# Spin–orbit lowering of the $p^3\,{}^4S$ ground level

## Model and result

The dissociation energy of Bi₂ is measured from the energy of two separated ground-state atoms, so any spin–orbit lowering of the atom enters it twice. We model the atom as three equivalent $6p$ electrons outside closed shells. All six spin orbitals share one radial function $R(r)$, and the Hamiltonian is restricted to the $\binom63=20$ states of this configuration. With angular momenta in units of $\hbar$ and a common constant dropped,

$$H=H_C+V,\qquad H_C=\sum_{i<k}g_{ik}-3F_0,\qquad V=\zeta\sum_i \mathbf l_i\cdot\mathbf s_i , \tag{1}$$

where $g_{ik}$ is the Coulomb repulsion of electrons $i$ and $k$, and $\zeta>0$ is the one-electron spin–orbit constant.

Expand the repulsion in Legendre polynomials $P_n(\cos\omega)$ of the angle $\omega$ between the two position vectors. Between $p$ orbitals, parity removes the odd orders and the triangle rule removes those above $n=2$. The radial integration then leaves

$$g=F_0+25F_2\,P_2(\cos\omega), \tag{2}$$

with $F_0=F^{(0)}$ and $F_2=F^{(2)}/25$ in terms of the Slater integrals

$$F^{(n)}=\frac{e^2}{4\pi\varepsilon_0}\iint \frac{r_<^n}{r_>^{n+1}}\,R(r_1)^2R(r_2)^2\,r_1^2r_2^2\,dr_1\,dr_2 .$$

Here $r_<$ and $r_>$ are the smaller and the larger radius, and we take $F_2>0$. Spherical harmonics and ladder operators carry Condon–Shortley phases. A spin orbital is written as its $m_l$ value with the sign of $m_s$ as superscript, and $\bar1$ stands for $m_l=-1$. Vertical bars enclose a normalised Slater determinant, which changes sign when two entries are exchanged.

Since $H$ commutes with the total angular momentum $\mathbf J$, each $J$ can be treated at one value of its projection $M$. We shall show that the $J=3/2$ block, in the order ${}^4S$, ${}^2D$, ${}^2P$, is

$$H_{LS}=\begin{pmatrix}-15F_2&0&\zeta\\ 0&-6F_2&\frac{\sqrt5}{2}\zeta\\ \zeta&\frac{\sqrt5}{2}\zeta&0\end{pmatrix}. \tag{3}$$

Writing its lowest eigenvalue as $-15F_2-\Delta$, we shall find the lowering

$$\Delta=\frac{\zeta^2}{15F_2}+O\!\left(\frac{\zeta^4}{F_2^3}\right). \tag{4}$$

In the opposite, $jj$ limit $F_2=0$, the three eigenvalues are $-3\zeta/2$, $0$ and $+3\zeta/2$.

## Route 1: $LS$ states and perturbation theory

This route diagonalises the repulsion first and then applies $V$ to the resulting states.

### Terms and determinants

The largest orbital projection allowed by the exclusion principle is $M_L=2$, with $M_S=\pm1/2$, which gives a ${}^2D$ term. Two determinants have $(M_L,M_S)=(1,1/2)$. One combination of them belongs to ${}^2D$, and the other starts a ${}^2P$ term. The single determinant with $M_S=3/2$ has $M_L=0$ and gives ${}^4S$. These terms hold $10+6+4=20$ states and exhaust the configuration. Each has one level with $J=3/2$; in addition ${}^2D$ has $J=5/2$ and ${}^2P$ has $J=1/2$.

A determinant with $M=3/2$ must contain $1^+$, one of the pair $0^+,1^-$ and one of the pair $\bar1^+,0^-$. There are four:

$$\Phi_1=|1^+0^+\bar1^+|,\quad \Phi_2=|1^+1^-\bar1^+|,\quad \Phi_3=|1^+0^+0^-|,\quad \Phi_4=|1^+1^-0^-| .$$

Their $(M_L,M_S)$ values are $(0,3/2)$ for $\Phi_1$, $(1,1/2)$ for $\Phi_2$ and $\Phi_3$, and $(2,-1/2)$ for $\Phi_4$.

### Term energies

By the addition theorem for spherical harmonics, the matrix elements of (2) factor into the angular integrals

$$c(m,m')=\sqrt{\frac{4\pi}{5}}\int Y_{1m}^*\,Y_{2,m-m'}\,Y_{1m'}\,d\Omega .$$

Integration gives $c(\pm1,\pm1)=-1/5$, $c(0,0)=2/5$, $c(\pm1,0)^2=3/25$ and $c(1,-1)^2=6/25$. The direct integrals are $U(m,m')=F_0+25F_2\,c(m,m)\,c(m',m')$, and the exchange integrals for $m\ne m'$ are $K(m,m')=25F_2\,c(m,m')^2$. Thus

$$U(1,\pm1)=F_0+F_2,\qquad U(\pm1,0)=F_0-2F_2,\qquad U(0,0)=F_0+4F_2,$$

$$K(\pm1,0)=3F_2,\qquad K(1,-1)=6F_2 .$$

The mean repulsion in a determinant is the sum of $U$ over all pairs minus the sum of $K$ over pairs of parallel spin. The diagonal elements of $H_C$ are therefore

$$\begin{aligned}
\Phi_1:&\quad(-2+1-2-3-6-3)F_2=-15F_2,\\
\Phi_2:&\quad(1+1+1-6)F_2=-3F_2,\\
\Phi_3:&\quad(-2-2+4-3)F_2=-3F_2,\\
\Phi_4:&\quad(1-2-2-3)F_2=-6F_2 .
\end{aligned}$$

The operator $H_C$ commutes with $\mathbf L$ and $\mathbf S$, and each term occurs once, so $H_C$ is constant within a term. The determinant $\Phi_1$ is pure ${}^4S$ and $\Phi_4$ is pure ${}^2D$. The space spanned by $\Phi_2$ and $\Phi_3$ holds one ${}^2D$ and one ${}^2P$ state, and the invariance of the trace gives $E({}^2D)+E({}^2P)=-6F_2$. Hence

$$E({}^4S)=-15F_2,\qquad E({}^2D)=-6F_2,\qquad E({}^2P)=0 . \tag{5}$$

### The three states with $J=M=3/2$

The state with $J=M=5/2$ is $|1^+1^-0^+|$. Acting on it, $L_-$ gives $\sqrt2(\Phi_2-\Phi_3)$ and $S_-$ gives $\Phi_4$. The combination $(\Phi_2-\Phi_3)/\sqrt2$ therefore belongs to ${}^2D$, and the state with $J=5/2$, $M=3/2$ is $[\sqrt2(\Phi_2-\Phi_3)+\Phi_4]/\sqrt5$. The ${}^2D$ state orthogonal to this one has $J=3/2$. The remaining combination of $\Phi_2$ and $\Phi_3$ belongs to ${}^2P$; it has the largest $M_L$ and $M_S$ of that term and so has $J=3/2$. The basis is

$$|{}^4S\rangle=\Phi_1,\qquad |{}^2D\rangle=\frac1{\sqrt5}\left(2\Phi_4-\frac{\Phi_2-\Phi_3}{\sqrt2}\right),\qquad |{}^2P\rangle=\frac{\Phi_2+\Phi_3}{\sqrt2}. \tag{6}$$

### Action of the spin–orbit operator

From $\mathbf l\cdot\mathbf s=l_zs_z+\tfrac12(l_+s_-+l_-s_+)$, the operator $\mathbf l\cdot\mathbf s$ multiplies $1^+$ by $1/2$ and acts within the two pairs as

$$\begin{aligned}
\mathbf l\cdot\mathbf s\,|0^+\rangle&=\tfrac1{\sqrt2}|1^-\rangle, &\mathbf l\cdot\mathbf s\,|1^-\rangle&=-\tfrac12|1^-\rangle+\tfrac1{\sqrt2}|0^+\rangle,\\
\mathbf l\cdot\mathbf s\,|0^-\rangle&=\tfrac1{\sqrt2}|\bar1^+\rangle, &\mathbf l\cdot\mathbf s\,|\bar1^+\rangle&=-\tfrac12|\bar1^+\rangle+\tfrac1{\sqrt2}|0^-\rangle .
\end{aligned}$$

A one-electron operator acts on each entry of a determinant in turn. Each entry stays within its own pair, so no reordering is needed:

$$\begin{aligned}
V\Phi_1=V\Phi_4&=\tfrac{\zeta}{\sqrt2}(\Phi_2+\Phi_3),\\
V\Phi_2&=-\tfrac\zeta2\Phi_2+\tfrac\zeta{\sqrt2}(\Phi_1+\Phi_4),\\
V\Phi_3&=+\tfrac\zeta2\Phi_3+\tfrac\zeta{\sqrt2}(\Phi_1+\Phi_4).
\end{aligned}$$

Subtraction of the last two lines gives $V(\Phi_2-\Phi_3)/\sqrt2=-\tfrac12\zeta|{}^2P\rangle$. Their sum gives $V|{}^2P\rangle=\zeta[\Phi_1+\Phi_4-(\Phi_2-\Phi_3)/(2\sqrt2)]$. In the basis (6) these results read

$$V|{}^4S\rangle=\zeta|{}^2P\rangle,\qquad V|{}^2D\rangle=\tfrac{\sqrt5}{2}\zeta|{}^2P\rangle,\qquad V|{}^2P\rangle=\zeta|{}^4S\rangle+\tfrac{\sqrt5}2\zeta|{}^2D\rangle . \tag{7}$$

No state appears in its own image, so all diagonal spin–orbit elements vanish. Equations (5) and (7) together give the matrix (3).

### The two limits

Within the block, ${}^4S$ is nondegenerate at $\zeta=0$, and Rayleigh–Schrödinger perturbation theory applies. The first-order shift is zero. By (7) the second-order sum has a single term,

$$E^{(2)}=\frac{|\langle{}^2P|V|{}^4S\rangle|^2}{E({}^4S)-E({}^2P)}=-\frac{\zeta^2}{15F_2}.$$

Reversing the sign of $|{}^2P\rangle$ in (3) has the same effect as replacing $\zeta$ by $-\zeta$. The eigenvalues are therefore even in $\zeta$, the third order vanishes, and (4) follows.

At $F_2=0$ the Hamiltonian is $V$. According to (7), it annihilates $(\sqrt5\,|{}^4S\rangle-2|{}^2D\rangle)/3$. It couples the orthogonal combination $|B\rangle=(2|{}^4S\rangle+\sqrt5\,|{}^2D\rangle)/3$ to $|{}^2P\rangle$ with strength $\zeta\sqrt{1+5/4}=3\zeta/2$. The states $(|B\rangle\pm|{}^2P\rangle)/\sqrt2$ thus have energies $\pm3\zeta/2$, and the third eigenvalue is zero.

## Route 2: $jj$ states and the secular equation

This route diagonalises $V$ first, expresses the repulsion through projection operators, and obtains the lowering from a root of the characteristic polynomial. It takes no term energy or matrix element from Route 1.

### Spinors and subconfigurations

For one electron, $\mathbf l\cdot\mathbf s=\tfrac12[j(j+1)-11/4]$. The four spinors $a_m$ with $j=3/2$ have energy $\zeta/2$, and the two spinors $b_m$ with $j=1/2$ have energy $-\zeta$. The Clebsch–Gordan relations, with the orbital coupled before the spin, are $|1^+\rangle=a_{3/2}$, $|\bar1^-\rangle=a_{-3/2}$ and

$$\begin{aligned}
|0^+\rangle&=\sqrt{\tfrac23}\,a_{1/2}-\sqrt{\tfrac13}\,b_{1/2}, &|1^-\rangle&=\sqrt{\tfrac13}\,a_{1/2}+\sqrt{\tfrac23}\,b_{1/2},\\
|\bar1^+\rangle&=\sqrt{\tfrac13}\,a_{-1/2}-\sqrt{\tfrac23}\,b_{-1/2}, &|0^-\rangle&=\sqrt{\tfrac23}\,a_{-1/2}+\sqrt{\tfrac13}\,b_{-1/2}.
\end{aligned} \tag{8}$$

Three electrons can occupy the subconfigurations $b^2a$, $ba^2$ and $a^3$. Adding one-electron energies gives $-3\zeta/2$, $0$ and $+3\zeta/2$, which are the $jj$ limits.

The first subconfiguration is one electron outside a closed subshell and the last is one hole in the $a$ subshell, so each has $J=3/2$. In $ba^2$ the two equivalent electrons couple to angular momentum $0$ or $2$, and adding the $b$ electron gives $J=1/2$, $3/2$ and $5/2$. The three states with $J=M=3/2$ are

$$\begin{aligned}
|\mathrm I\rangle&=|a_{3/2}\,b_{1/2}\,b_{-1/2}|,\\
|\mathrm{II}\rangle&=-\tfrac1{\sqrt5}\left(2\,|a_{3/2}\,a_{1/2}\,b_{-1/2}|+|a_{3/2}\,b_{1/2}\,a_{-1/2}|\right),\\
|\mathrm{III}\rangle&=|a_{3/2}\,a_{1/2}\,a_{-1/2}| .
\end{aligned}$$

Each is annihilated by $J_+$. For the first and third, every raising produces a repeated entry. For the second, $j_+b_{-1/2}=b_{1/2}$ and $j_+a_{-1/2}=2a_{1/2}$ produce two determinants that cancel after one exchange.

### The repulsion as a sum of projectors

Use real orbitals proportional to the Cartesian components $n_\mu$ of the radial unit vector. The spherical average of a product of four components is $1/15$ times the sum of the three pairings of their indices, so

$$\langle\mu|n_\alpha n_\beta|\kappa\rangle=\tfrac15\left(\delta_{\mu\kappa}\delta_{\alpha\beta}+\delta_{\mu\alpha}\delta_{\kappa\beta}+\delta_{\mu\beta}\delta_{\kappa\alpha}\right).$$

Since $\cos\omega=\mathbf n_1\cdot\mathbf n_2$, multiplying two such factors and summing over $\alpha$ and $\beta$ gives

$$25\,\langle\mu\nu|\cos^2\omega|\kappa\lambda\rangle=7\delta_{\mu\kappa}\delta_{\nu\lambda}+2\delta_{\mu\lambda}\delta_{\nu\kappa}+2\delta_{\mu\nu}\delta_{\kappa\lambda}.$$

The three products of deltas represent the identity, the operator $X$ that exchanges the two orbitals, and $3|\chi\rangle\langle\chi|$, where $\chi=(xx+yy+zz)/\sqrt3$ is the rotationally invariant orbital pair. With $P_2=(3\cos^2\omega-1)/2$, equation (2) becomes

$$g=F_0-2F_2+3F_2X+9F_2|\chi\rangle\langle\chi| . \tag{9}$$

On antisymmetric states, exchanging orbitals is minus exchanging spins, so $X_{ik}=-\tfrac12-2\,\mathbf s_i\cdot\mathbf s_k$. The sum over three pairs is $\tfrac34-\mathbf S^2$, which is $0$ for doublets and $-3$ for quartets. It therefore equals $-3Q$, where $Q$ projects on spin $3/2$.

The function $\chi$ is symmetric and must be combined with a spin singlet. If $A^\dagger$ creates this normalised ${}^1S$ pair, the sum of $|\chi\rangle\langle\chi|$ over pairs is $A^\dagger A$. Hence

$$H_C=-6F_2-9F_2\,Q+9F_2\,A^\dagger A . \tag{10}$$

### The matrix in the $jj$ basis

Both operators in (10) have rank one at $M=3/2$. A quartet has a symmetric spin function and hence a totally antisymmetric orbital function. Three orbitals admit one such function, and it is rotationally invariant. The quartet with $M=3/2$ is thus $|q\rangle=|1^+0^+\bar1^+|$, and $Q=|q\rangle\langle q|$. Substitution of (8) gives

$$|q\rangle=\tfrac13\left(\sqrt2\,|\mathrm I\rangle+\sqrt5\,|\mathrm{II}\rangle+\sqrt2\,|\mathrm{III}\rangle\right).$$

The ${}^1S$ pair is $(|0^+0^-|+|1^-\bar1^+|-|1^+\bar1^-|)/\sqrt3$. Under (8) the mixed $ab$ determinants cancel, and it becomes

$$\tfrac1{\sqrt3}\left(|a_{1/2}\,a_{-1/2}|-|b_{1/2}\,b_{-1/2}|-|a_{3/2}\,a_{-3/2}|\right).$$

Removing this pair conserves $M$, so $A$ turns any three-electron state with $M=3/2$ into a multiple of $a_{3/2}$. It follows that $A^\dagger A=|w\rangle\langle w|$, where

$$|w\rangle=A^\dagger|a_{3/2}\rangle=\tfrac1{\sqrt3}\left(|\mathrm{III}\rangle-|\mathrm I\rangle\right).$$

The last determinant of the pair has dropped out by the exclusion principle. Inserting $q$ and $w$ into (10) and adding the diagonal $V$ gives

$$H_{jj}=-F_2\begin{pmatrix}5&\sqrt{10}&5\\ \sqrt{10}&11&\sqrt{10}\\ 5&\sqrt{10}&5\end{pmatrix}+\frac{3\zeta}2\begin{pmatrix}-1&0&0\\0&0&0\\0&0&1\end{pmatrix}. \tag{11}$$

For $\zeta\gg F_2$ the diagonal elements give the levels $-3\zeta/2-5F_2$, $-11F_2$ and $3\zeta/2-5F_2$, with corrections of order $F_2^2/\zeta$.

### The lowest root

Expansion of the secular determinant gives

$$\det(E-H_{jj})=(E+11F_2)\left(E^2+10F_2E-\tfrac94\zeta^2\right)-20F_2^2E ,$$

so the levels satisfy

$$E(E+6F_2)(E+15F_2)=\tfrac94\zeta^2\,(E+11F_2). \tag{12}$$

At $\zeta=0$ the roots are $-15F_2$, $-6F_2$ and $0$. For the lowest one, put $E=-15F_2-\Delta$:

$$\Delta(\Delta+9F_2)(\Delta+15F_2)=\tfrac94\zeta^2\,(\Delta+4F_2). \tag{13}$$

The root $\Delta=0$ at $\zeta=0$ is simple, so by the implicit function theorem $\Delta$ is a power series in $\zeta^2$ near that point. Write $\Delta=\Delta_2+\Delta_4+\dots$, with the index giving the power of $\zeta$. The first two orders of (13) are

$$135F_2^2\,\Delta_2=9F_2\,\zeta^2,\qquad 135F_2^2\,\Delta_4+24F_2\,\Delta_2^2=\tfrac94\zeta^2\Delta_2 .$$

Solving them in turn gives $\Delta_2=\zeta^2/(15F_2)$ and

$$\Delta=\frac{\zeta^2}{15F_2}\left[1+\frac{13}{12}\eta^2+O(\eta^4)\right],\qquad \eta=\frac{\zeta}{15F_2}. \tag{14}$$

This establishes (4) a second time and supplies the next term.

### Recovery of the $LS$ block

The vectors $q$ and $w$ are orthogonal, and $\langle w|w\rangle=2/3$. By (10), the normalised eigenvectors of $H_C$ are therefore

$$e_S=\frac{(\sqrt2,\sqrt5,\sqrt2)}{3},\qquad e_D=\frac{(\sqrt5,-2\sqrt2,\sqrt5)}{3\sqrt2},\qquad e_P=\frac{(-1,0,1)}{\sqrt2},$$

with eigenvalues $-15F_2$, $-6F_2$ and $0$. The first is the quartet. The last is a $p$ electron added to a ${}^1S$ pair, hence ${}^2P$, and the second is the remaining term, ${}^2D$.

Each vector has equal weight in $|\mathrm I\rangle$ and $|\mathrm{III}\rangle$, whose spin–orbit energies are opposite, so its mean spin–orbit energy is zero. Applying the diagonal $V$ gives $Ve_S=\zeta e_P$ and $Ve_D=\tfrac{\sqrt5}2\zeta e_P$. The matrix (11) is thus (3) in another orthonormal basis.

## The dissociation limit of Bi₂

The levels with $J=5/2$ and $J=1/2$ each occur once and lie in $ba^2$, where $V$ is zero, so they remain at $-6F_2$ and $0$. The quartet is not an eigenstate of $H$ for $\zeta>0$, and the variational principle gives $\Delta>0$. The lowest $J=3/2$ level is therefore the ground level at every coupling strength.

Solving (13) for $\zeta^2$ shows that $\Delta$ increases with $\zeta$, and gives the error of the second-order formula in closed form:

$$\frac{\Delta_2}{\Delta}=1+\frac{\Delta\,(4\Delta-39F_2)}{135F_2\,(\Delta+4F_2)} . \tag{15}$$

The ratio returns to one at $\Delta=39F_2/4$, where $\eta^2=13/20$. Second order underestimates the lowering below this coupling and overestimates it above. With $t=\Delta/F_2+4$ the ratio is $\tfrac4{135}(t+16+55/t)$, whose minimum, at $t=\sqrt{55}$, is 0.914. For $\eta^2\le13/20$, second order therefore falls short by at most 8.6%, to two figures.

The first two rows of (3) give the ground-state amplitudes of ${}^2P$ and ${}^2D$ relative to ${}^4S$ as $-\Delta/\zeta$ and $\sqrt5\,\Delta/[2(\Delta+9F_2)]$. The quartet weight is then

$$W=\left[1+\frac{\Delta^2}{\zeta^2}+\frac{5\Delta^2}{4(\Delta+9F_2)^2}\right]^{-1}. \tag{16}$$

Define the dissociation energy as $D_e=2E_{\rm atom}-E_{\rm mol}$, with $E_{\rm mol}$ the minimum of the molecular potential curve. If spin–orbit coupling lowers that minimum by $\Delta_{\rm mol}$, then

$$D_e(\zeta)-D_e(0)=\Delta_{\rm mol}-2\Delta .$$

The atoms contribute $-2\zeta^2/(15F_2)$ at second order, and the bond is weakened if $\Delta_{\rm mol}<2\Delta$.

For a model of the Bi atom, take the assumed parameters $F_2$ = 0.12 eV and $\zeta$ = 1.2 eV, so that $\eta$ = 0.667. Second order gives a lowering of 0.800 eV, and the positive root of (13) gives 0.843 eV. The model's two-atom limit thus falls by 1.69 eV, against 1.60 eV at second order.

The two values are close although the mixing is strong: (16) gives a quartet weight of 58%. The fourth-order term of (14) is 48% of $\Delta_2$, whereas the whole remainder $\Delta-\Delta_2$ is 5.4% of it.

The plot below shows the second-order lowering and the sum through fourth order, each divided by the exact root of (13), as functions of $\zeta$ at fixed $F_2$ = 0.12 eV. The second-order ratio dips to 0.914 and returns to one at $\zeta$ = 1.45 eV, and the Bi model lies a little below this crossing. Adding the fourth-order term helps only at weak coupling; at the model's $\zeta$ it overestimates the lowering by 41%.

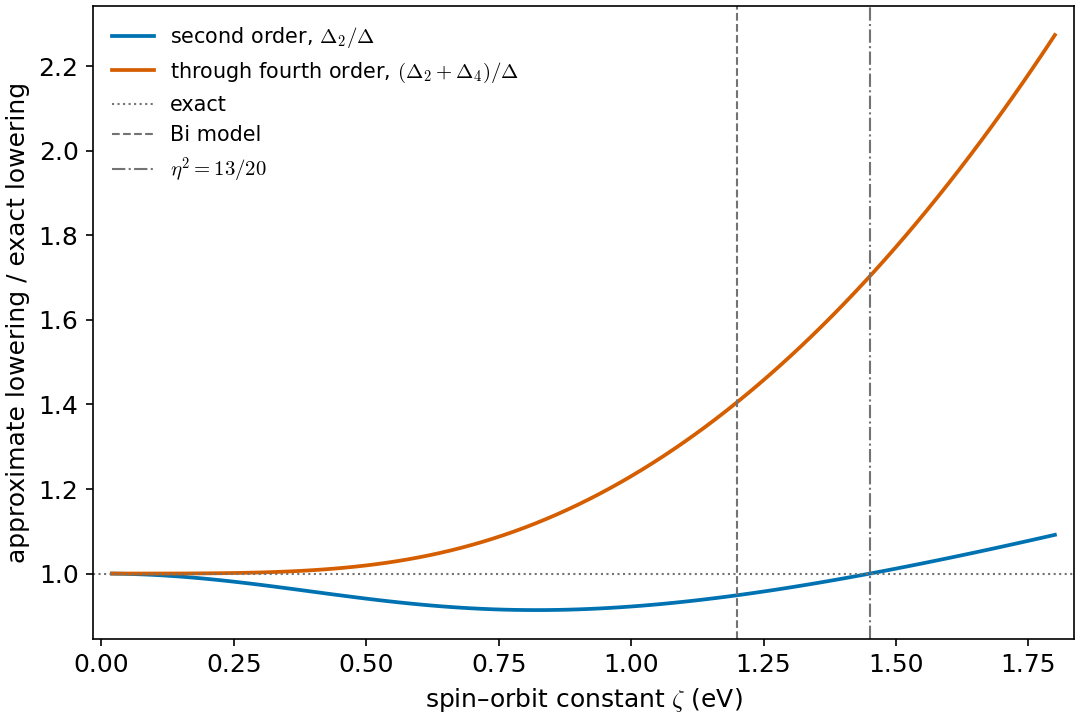

## What each route assumes

**Common premises.** Both routes use the Hamiltonian (1) for a free atom in the single configuration $p^3$, with inert closed shells. The repulsion is the Coulomb interaction, and the spin–orbit interaction is a one-electron operator with one constant $\zeta$. One radial function serves for both $j$ values and all levels, so $F_0$, $F_2$ and $\zeta$ are fixed parameters. Under these premises (3), (11) and (12) hold for any ratio $\zeta/F_2$. The expansion (4) further requires $F_2>0$ and describes the limit $\eta\to0$.

**Route 1** relies on the conservation of $\mathbf L$ and $\mathbf S$ by the repulsion and on the single occurrence of each term. These two facts allow the term energies to be read from diagonal elements and a trace. The signs of the two couplings in (3) depend on the phases chosen in (6), but either sign can be reversed by redefining one basis state, so the energies are independent of that choice. The perturbative step requires ${}^4S$ to be nondegenerate within its block. Its result uses two quantities, the coupling $\zeta$ and the ${}^4S$–${}^2P$ gap $15F_2$; the ${}^2D$ level does not enter at second order.

**Route 2** relies on the one-electron splitting and the exclusion principle for the $jj$ limits, which it obtains without diagonalising a matrix. Its treatment of the repulsion uses the vector character of $p$ orbitals in (9), and antisymmetry to turn orbital exchange into spin exchange in (10). The common radial function enters through (8), which makes the spinors a unitary transform of the spin orbitals. No ordering of $\zeta$ and $F_2$ is assumed up to the cubic (13). Weak coupling enters when its simple root is expanded to give (14).